# Ge tracer in Si: vacancies and self-interstitials in parallel

## Problem

A trace of Ge diffuses in a model Si crystal at $T=$ 1300 K for $t=$ 36000 s. I treat Ge as an ideal tracer: it has the jump rates of a host atom and does not bind defects. Vacancies (V) and self-interstitials (I) are dilute, neutral and at their equilibrium concentrations.

All defect parameters below are assumed and independent of temperature, so the results belong to this model. Concentrations $C^*$ are site fractions (defects per lattice site), and $k$ is Boltzmann's constant.

| Assumed quantity | V | I |
|---|---|---|
| formation entropy $S^f/k$ | 5 | 10 |
| formation enthalpy $H^f$ (eV) | 3.7 | 3.9 |
| migration enthalpy $H^m$ (eV) | 0.4 | 1.0 |
| defect diffusivity prefactor $d_0$ (cm²/s) | 0.01 | 0.1 |

The entropy $S_I^f$ includes the number of interstitial configurations per site. The interstitial correlation factor is assumed to be $f_I=$ 0.7; it is defined as the interstitial contribution to the tracer diffusivity divided by $C_I^*D_I$.

I want:

1. the tracer diffusivity and the interstitial share;
2. the apparent activation enthalpy;
3. the temperature at which the two contributions cross;
4. the rms displacement along one axis.

## Solution

### Vacancy term

A vacancy exchanges with each of its four neighbours at rate $\omega$ over a distance $d$, so $D_V=4\omega d^2/6$. A tracer has a vacancy on a given neighbour site with probability $C_V^*$, so it jumps at rate $4\omega C_V^*$. Without correlation its diffusivity would be $C_V^*D_V$. Correlation multiplies this by $f_V$.

To get $f_V$, I put the tracer at the origin just after a jump along the unit vector $\mathbf e$. Its neighbours lie along unit vectors $\mathbf n_i$ with $\sum_i\mathbf n_i=0$, and the vacancy sits at $\mathbf n_1=-\mathbf e$. Let $G_0,G_1,G_2$ be the mean numbers of visits of a free vacancy walk to its starting site, to a first neighbour and to a second neighbour. They are finite because the walk is three-dimensional. Counting steps gives

$$G_0=1+G_1,\qquad G_1=\tfrac14(G_0+3G_2)\;\Rightarrow\; G_0-G_2=\tfrac43 .$$

I may let the walk continue freely after it first reaches the origin, because by symmetry later arrivals add zero on average. A jump caused by a fresh vacancy also adds zero on average, since that vacancy is equally likely to arrive from each neighbour site. The mean cosine between successive tracer jumps is then

$$c=\tfrac14\Big[G_0\,\mathbf n_1\!\cdot\mathbf e+G_2\sum_{i\ne1}\mathbf n_i\!\cdot\mathbf e\Big]=-\tfrac14(G_0-G_2)=-\tfrac13 .$$

The threefold axis along each jump makes the mean cosine $n$ jumps later $c^n$, so

$$f_V=1+2\sum_{n\ge1}c^n=\frac{1+c}{1-c}=\frac12 .$$

### Sum of both terms

Encounters with dilute V and I are independent, so their mean-square displacements add:

$$D_{\rm Ge}=f_VC_V^*D_V+f_IC_I^*D_I .$$

With $C_X^*=e^{S_X^f/k}e^{-H_X^f/kT}$ and $D_X=d_{0,X}e^{-H_X^m/kT}$ for $X=V,I$, each term is $D_{0,X}e^{-H_X/kT}$, where

$$D_{0,X}=f_Xd_{0,X}e^{S_X^f/k},\qquad H_X=H_X^f+H_X^m .$$

### 1. Diffusivity

At $kT=$ 0.1120 eV:

| Quantity | V | I |
|---|---|---|
| $C^*$ | 6.72 × 10⁻¹³ | 1.67 × 10⁻¹¹ |
| $D_X$ (cm²/s) | 2.81 × 10⁻⁴ | 1.33 × 10⁻⁵ |
| $f_XC_X^*D_X$ (cm²/s) | 9.46 × 10⁻¹⁷ | 1.56 × 10⁻¹⁶ |

The sum is $D_{\rm Ge}=$ 2.50 × 10⁻¹⁶ cm²/s. The interstitial share is $w_I=f_IC_I^*D_I/D_{\rm Ge}=$ 0.622, and $w_V=1-w_I=$ 0.378.

### 2. Apparent enthalpy

Differentiating the two exponentials gives

$$H_{\rm app}=-\frac{d\ln D_{\rm Ge}}{d(1/kT)}=w_VH_V+w_IH_I .$$

Here $H_V=$ 4.10 eV and $H_I=$ 4.90 eV, so $H_{\rm app}=$ 4.60 eV. A second derivative gives

$$\frac{dH_{\rm app}}{dT}=\frac{w_Vw_I(H_I-H_V)^2}{kT^2}>0 ,$$

so the apparent enthalpy rises with temperature.

### 3. Crossing

Setting the two terms equal gives

$$kT_c=\frac{H_I-H_V}{\ln(D_{0,I}/D_{0,V})} .$$

The correlation factors are inside the prefactors, which are $D_{0,V}=$ 0.742 cm²/s and $D_{0,I}=$ 1540 cm²/s. Hence $kT_c=$ 0.105 eV and $T_c=$ 1215 K. Since $H_I>H_V$, interstitials dominate above $T_c$ and vacancies below it. The anneal lies above $T_c$, in agreement with $w_I>1/2$. At $T_c$ both weights are $1/2$, and $H_{\rm app}$ is the plain mean, 4.50 eV.

The apparent enthalpy climbs gradually from near $H_V$ towards $H_I$ as the crystal gets hotter, and it passes halfway between them at $T_c$. The figure shows $H_{\rm app}$ against temperature, with the assumed defect parameters and $f_I=$ 0.7 held fixed.

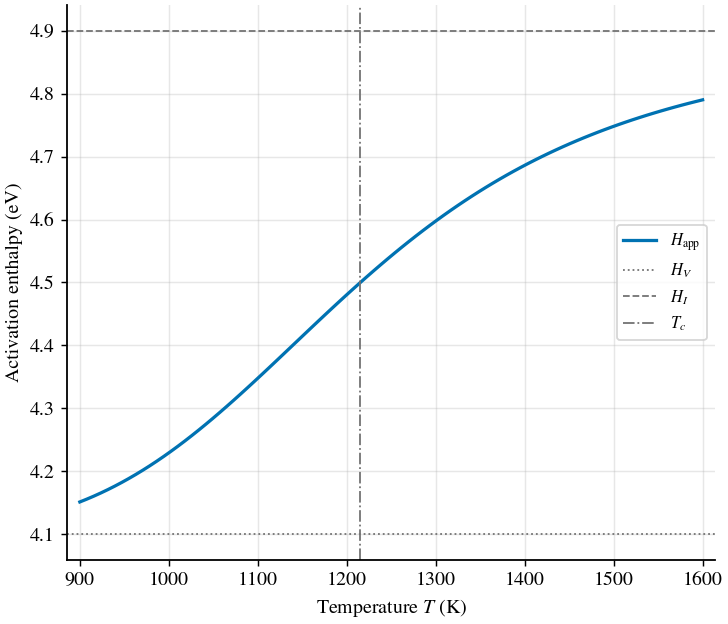

### 4. Displacement

For constant $D_{\rm Ge}$, the Gaussian spreading from a plane has variance $2D_{\rm Ge}t$, so

$$x_{\rm rms}=\sqrt{2D_{\rm Ge}t}= \text{ }$$ 42.4 nm.